Break-even cost of pre-bond die testing

PROBLEM

A package is made by bonding n dies into one stack. On route U the dies are bonded untested. On route T each die is tested before bonding, and rejected dies are discarded. Five premises define the model.

P1. Each die costs c > 0, thinning included, whether it is good or bad. It is good with probability y, where 0 < y < 1, independently of all other dies. The yield y refers to the thinned die as it is presented for bonding. The supply of dies is unlimited.

P2. Assembly costs a > 0 per stack and is lossless: it spoils no good die, repairs no bad die and adds no fault of its own. A stack is good when all its n dies are good, and bad otherwise.

P3. On either route every assembled stack receives a final test that sorts good from bad without error. The cost of this test is included in a. A bad stack is scrapped whole, without rework or salvage value.

P4. The pre-bond test costs t ≥ 0 per die tested, whatever the verdict. It is perfect: it passes every good die, rejects every bad die and damages none. A rejected die has no value.

P5. There are no other costs. The cost per good stack is the mean total expenditure up to and including the completion of one good stack.

Write Uₙ and Tₙ for the cost per good stack on the two routes. The break-even test cost t*(n, y) is the value of t at which they are equal.

For numerical work take a model of a stacked NAND package, with costs in an arbitrary cost unit (cu). Its assumed parameters are c = 2 cu, a = 4 cu, y = 0.95 and t = 0.5 cu, the same for every stack height. All numerical results belong to this model.

(a) Find the mean cost of repeating an attempt until it succeeds.
(b) List the outcomes for a stack of two untested dies and find U₂.
(c) Find T₂.
(d) Find t*(2, y) in closed form and decide whether the test pays for two dies.
(e) Derive t*(n, y) and compare it with the two-die result.
(f) Evaluate the package with sixteen thinned dies.
(g) Show how t* depends on n and y, bound it, and find the break-even yield.
(h) Decide whether testing some of the dies of a stack can be cheaper than both routes.
(i) Find the break-even cost of a test that lets a fraction of the bad dies escape.

SOLUTION

(a) Repeating until success

Let the attempts be independent and identically distributed, each with mean cost K and success probability s > 0. Attempt number j is made when the j − 1 attempts before it have all failed, which has probability (1 − s)ʲ⁻¹. That event is decided by the earlier attempts, so it is independent of the cost of attempt j. Attempt j therefore contributes K(1 − s)ʲ⁻¹ to the mean total, and the geometric series gives

mean total cost = K[1 + (1 − s) + (1 − s)² + …] = K/s.   (1)

The argument allows the cost of an attempt to be random and to be correlated with the outcome of that same attempt. It also holds when K is the mean of something else counted per attempt, such as dies, assemblies or tests.

After each success the process starts afresh. By the law of large numbers, K/s is then also the limit of total expenditure divided by the number of successes in a long production run.

(b) Two dies, untested

Two is the smallest number of dies for which a bad die can take a good one with it into scrap. Each die is good (G) or bad (B), so the model has four outcomes. By independence their probabilities are products.

Outcome | Probability | Value | Good dies scrapped | Bad dies scrapped
GG | y² | 0.9025 | 0 | 0
GB | y(1 − y) | 0.0475 | 1 | 1
BG | (1 − y)y | 0.0475 | 1 | 1
BB | (1 − y)² | 0.0025 | 0 | 2

The probabilities add up to [y + (1 − y)]² = 1. An attempt consists of buying two dies and assembling them, and it costs 2c + a in each of the four outcomes. It succeeds in outcome GG. Equation (1) with K = 2c + a and s = y² gives

U₂ = (2c + a)/y².   (2)

The table also shows where the dies go. The mean number of good dies scrapped per attempt is 2y(1 − y). The mean number of bad dies scrapped per attempt is 2y(1 − y) + 2(1 − y)² = 2(1 − y). Dividing by s = y² gives 2(1 − y)/y good dies and 2(1 − y)/y² bad dies scrapped per good stack. Together with the two dies delivered they make

2 + 2(1 − y)/y + 2(1 − y)/y² = 2/y²,

which is the number of dies bought in 1/y² attempts.

(c) Two dies, tested

On route T the state of the process is the number of good dies in hand: 0, 1 or 2. Let V₀, V₁ and V₂ be the mean cost still to be paid from each state. In states 0 and 1 a die is bought and tested at cost c + t. With probability y it passes and the state advances; with probability 1 − y it is discarded and the state stays as it was. In state 2 the stack is assembled, and by P2 and P4 it is good. Hence

V₀ = c + t + yV₁ + (1 − y)V₀,
V₁ = c + t + yV₂ + (1 − y)V₁,
V₂ = a.

The means are finite by (a), so the first two equations can be rearranged to

V₀ − V₁ = V₁ − V₂ = (c + t)/y.

Each good die thus costs (c + t)/y, in agreement with (1) for K = c + t and s = y. The test fee is divided by y because the rejected dies have been tested too. Adding the two steps and the assembly gives

T₂ = V₀ = 2(c + t)/y + a.   (3)

(d) Break-even for two dies

The mean quantities per good stack found in (b) and (c) are collected here.

Item | Route U | Route T
Good dies delivered | 2 | 2
Good dies scrapped | 2(1 − y)/y | 0
Bad dies scrapped | 2(1 − y)/y² | 2(1 − y)/y
All dies bought | 2/y² | 2/y
Assemblies | 1/y² | 1
Pre-bond tests | 0 | 2/y

Testing saves 2/y² − 2/y = 2(1 − y)/y² dies and 1/y² − 1 = (1 − y²)/y² assemblies, and it adds 2/y tests. Pricing these three items gives

U₂ − T₂ = 2c(1 − y)/y² + a(1 − y²)/y² − 2t/y.

The difference falls linearly with t. Setting it to zero and multiplying by y/2 gives

t*(2, y) = c(1 − y)/y + a(1 − y²)/(2y),   (4)

and the difference can be written U₂ − T₂ = (2/y)[t*(2, y) − t]. The first term of (4), the die term, is the saving on dies per test performed. The second, the assembly term, is the saving on assemblies per test performed.

With the assumed parameters, (2) and (3) give U₂ = 8.864 cu and T₂ = 9.263 cu. The die term is 0.1053 cu and the assembly term is 0.2053 cu, so that

t*(2, y) = 0.311 cu.

The assumed test cost of 0.5 cu lies above this value, so the test does not pay for two dies. It raises the cost per good stack by (2/y)[t − t*(2, y)] = 0.399 cu.

(e) Any number of dies

On route U an attempt costs nc + a. Of its 2ⁿ outcomes the one with all dies good succeeds, and it has probability yⁿ. Equation (1) gives

Uₙ = (nc + a)/yⁿ.   (5)

On route T the chain of (c) has the states 0, 1, …, n. Each of its n steps has mean cost (c + t)/y, and one assembly follows, so

Tₙ = n(c + t)/y + a.   (6)

The condition Tₙ < Uₙ reads n(c + t)/y < (nc + a)/yⁿ − a. Multiplying by the positive number y/n and subtracting c preserves the inequality, and both steps can be reversed.

Result. Under P1 to P5, that is, for independent dies, lossless assembly, error-free tests and no salvage, pre-bond testing lowers the cost per good stack if the test cost per die satisfies

t < t*(n, y) = (y/n)[(nc + a)/yⁿ − a] − c.   (7)

At t = t* the routes cost the same, and for t > t* testing raises the cost. The saving per good stack is

Uₙ − Tₙ = (n/y)[t*(n, y) − t].   (8)

To compare (7) with the two-die model, collect the terms in c and in a:

t*(n, y) = c(y¹⁻ⁿ − 1) + (a/n)(y¹⁻ⁿ − y).   (9)

For n = 2 this is c(1/y − 1) + (a/2)(1/y − y), which equals (4) term by term.

The two terms keep their meaning for every n. Testing saves n/yⁿ − n/y dies and 1/yⁿ − 1 assemblies per good stack, at the price of n/y tests. Multiplying the first saving by c and the second by a, and dividing each by n/y, reproduces the two terms of (9).

The die term can also be traced to the good dies that route U destroys. An attempt uses ny good dies on average, so by (1) a good stack takes ny/yⁿ of them, of which n are delivered. The remainder is

good dies scrapped per good stack = n(y¹⁻ⁿ − 1).   (10)

Each of them takes a mean purchase of c/y to replace. Their replacement cost, spread over n/y tests, is c(y¹⁻ⁿ − 1), the die term.

For n = 1 the count (10) is zero, and (9) reduces to t*(1, y) = a(1 − y): the test saves the assembly of a bad die. The two-die stack is therefore the smallest model in which both terms of the general result are present.

(f) Sixteen thinned dies

For n = 16 an untested stack is good with probability y¹⁶ = 0.4401. An attempt costs 16c + a = 36.0 cu, and a good stack takes 2.272 attempts on average. Equations (5), (6) and (7) give

U₁₆ = 81.79 cu,
T₁₆ = 46.11 cu,
t*(16, y) = 2.62 cu.

The assumed test cost lies below the break-even value, so the test pays. By (8) it saves 35.69 cu per good stack, or 43.6 % of U₁₆. The break-even value also exceeds the die cost of 2 cu, so in this model a test as expensive as the die itself would still pay.

Route U buys 36.35 dies per good stack and route T buys 16.84. By (10), route U scraps 18.54 good dies per good stack, more than the sixteen it delivers. The die term of (9) is 2.317 cu and the assembly term is 0.302 cu. The die term is the larger one here, whereas the assembly term is the larger one for two dies.

The same formulas give the following values, with costs in cu.

n | yⁿ | Uₙ | Tₙ | t*(n, y) | Cheaper route
1 | 0.9500 | 6.32 | 6.63 | 0.200 | U
2 | 0.9025 | 8.86 | 9.26 | 0.311 | U
3 | 0.8574 | 11.66 | 11.89 | 0.427 | U
4 | 0.8145 | 14.73 | 14.53 | 0.549 | T
8 | 0.6634 | 30.15 | 25.05 | 1.105 | T
16 | 0.4401 | 81.79 | 46.11 | 2.619 | T

The row n = 2, computed from the general formulas, repeats the values found in (d) from the four outcomes and the three states.

(g) Dependence on height and yield

Define the sum of n terms Sₙ = 1 + y⁻¹ + … + y¹⁻ⁿ. In Sₙ − ySₙ all terms but two cancel, leaving (1 − y)Sₙ = y¹⁻ⁿ − y. Subtracting 1 − y from both sides gives (1 − y)(Sₙ − 1) = y¹⁻ⁿ − 1. Equation (9) becomes

t*(n, y) = (1 − y)[c(Sₙ − 1) + aSₙ/n].   (11)

Since Sₙ ≥ 1 and a > 0, the break-even cost is positive. A free perfect test therefore lowers the cost for every n and every yield allowed by P1.

Height. Going from n to n + 1 adds to Sₙ the term y⁻ⁿ, which is larger than all earlier terms. Both the sum Sₙ and the mean Sₙ/n increase, so t* increases strictly with n. The table shows t*(3, y) < t < t*(4, y). With the assumed parameters the test thus pays for every stack of four or more dies and for no lower stack.

Bounds. Every term of Sₙ lies between 1 and y¹⁻ⁿ. The quantity Sₙ − 1 is a sum of n − 1 such terms, and Sₙ/n is a mean of such terms. Inserting the two extremes into (11) gives

L ≤ t*(n, y) ≤ L·y¹⁻ⁿ, where L = (1 − y)[(n − 1)c + a].   (12)

L is the probability that a given die is bad, multiplied by the cost of the other n − 1 dies and the assembly that would be scrapped with it. The condition t < L is sufficient for the test to pay. At fixed n the factor y¹⁻ⁿ tends to 1 as y → 1, so t*/L → 1 and L is the first-order term of t* in 1 − y.

The plot below shows t*(n, y) and the two bounds (12) against the stack height, with n drawn as a continuous variable, for c = 2 cu, a = 4 cu and y = 0.95. The bounds are close to t* for low stacks, but L grows only linearly with n and falls increasingly short of it. The test pays where t* lies above the horizontal line t = 0.5 cu, which it crosses between three and four dies.

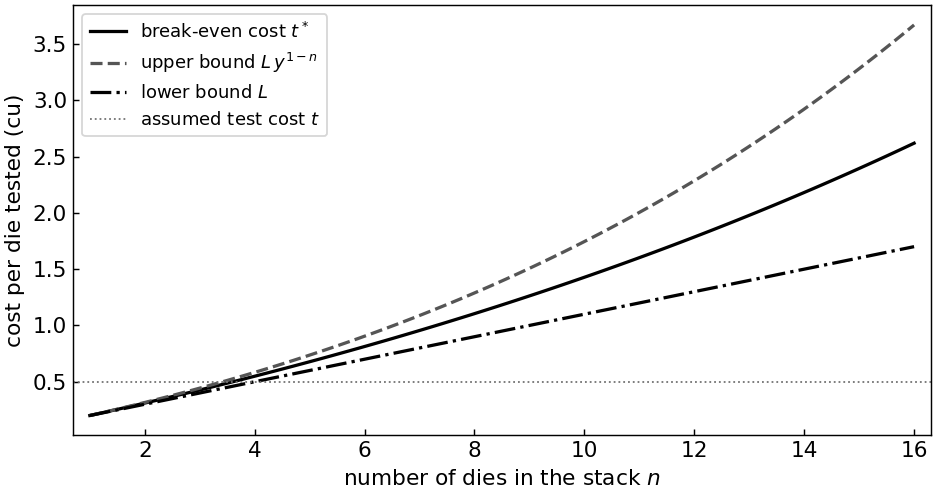

For two dies the bounds are 0.300 cu and 0.316 cu, and L lies 3.4 % below t*. For sixteen dies they are 1.70 cu and 3.67 cu, and L lies 35.1 % below t*.

Yield. As y rises, the factor 1 − y in (11) falls strictly and no term of Sₙ rises. Both factors of (11) are positive, so t* decreases strictly with y. It is continuous and tends to 0 as y → 1. For n ≥ 2 it grows without bound as y → 0, by (9). For each t > 0 and n ≥ 2 there is therefore a single break-even yield y* with t*(n, y*) = t, and the test pays for y < y*.

For two dies, set (4) equal to t and multiply by y. This gives the quadratic equation

(a/2)y² + (c + t)y − (c + a/2) = 0.

The product of its roots is negative, so one root is positive:

y* = [√((c + t)² + a(2c + a)) − (c + t)]/a.   (13)

Its value is y* = 0.9212. For sixteen dies the numerical root of t*(16, y*) = t is y* = 0.9868. The assumed yield of 0.95 lies between these two values, which agrees with the opposite verdicts of (d) and (f).

(h) Testing some of the dies

Let a fixed number m of the n positions be filled with dies that have passed the test, and the other n − m with untested dies. The mean cost of an attempt is

m(c + t)/y + (n − m)c + a = nc + a + md, where d = (c + t)/y − c > 0.

The attempt succeeds when the untested dies are all good, which has probability yⁿ⁻ᵐ. By (1) the cost per good stack is

C(m) = (nc + a + md)·yᵐ⁻ⁿ,   (14)

with C(0) = Uₙ and C(n) = Tₙ. For 0 < m < n put A = nc + a + md. The identity A² − (A − d)(A + d) = d² then gives

C(m)² − C(m − 1)·C(m + 1) = (d·yᵐ⁻ⁿ)² > 0.

All the costs are positive. If neither neighbour of m were cheaper than m, the left side would be zero or negative, which is a contradiction. Every intermediate m therefore has a cheaper neighbour, and the minimum lies at m = 0 or m = n. Criterion (7) thus selects the cheapest of all n + 1 plans.

For two dies the three plans cost C(0) = 8.864 cu, C(1) = 9.086 cu and C(2) = 9.263 cu.

(i) A test with escapes

Change P4 so that a bad die passes with probability ε, where 0 ≤ ε < 1, independently from die to die. Good dies still pass without fail, and the other premises stand. A die now passes with probability

p = y + ε(1 − y),

and a die that has passed is good with probability y/p.

An attempt consists of collecting n passed dies and assembling them. By (1) each passed die has mean cost (c + t)/p, so the attempt has mean cost n(c + t)/p + a. It succeeds with probability (y/p)ⁿ. A second use of (1) gives

Tₙ(ε) = [n(c + t)/p + a](p/y)ⁿ,   (15)

which reduces to (6) at ε = 0. Writing (5) as Uₙ = (p/y)ⁿ(nc + a)/pⁿ and subtracting (15) gives

Uₙ − Tₙ(ε) = (p/y)ⁿ[(nc + a)/pⁿ − n(c + t)/p − a].

The square bracket is the difference of (5) and (6) with p in place of y. By (8), therefore,

Uₙ − Tₙ(ε) = (p/y)ⁿ(n/p)[t*(n, p) − t].   (16)

The break-even cost of the test with escapes is t*(n, p): formula (7) holds with the pass probability in place of the yield. Since p ≥ y and t* decreases with its second argument, the perfect-test value t*(n, y) is an upper bound on the break-even cost of every test in this family.

For sixteen dies and an assumed escape probability ε = 0.1, the pass probability is p = 0.955, and an assembled stack is good with probability 0.9194. The cost per good stack is T₁₆(ε) = 49.91 cu, and the break-even cost falls from 2.62 cu to 2.25 cu.

By (16) and the result of (g), a test of cost t > 0 pays for n ≥ 2 when p < y*, which is equivalent to

ε < (y* − y)/(1 − y).   (17)

For two dies y* < y, so no escape probability satisfies (17) at the assumed test cost. For sixteen dies the test at 0.5 cu per die lowers the cost per good stack for ε < 0.736.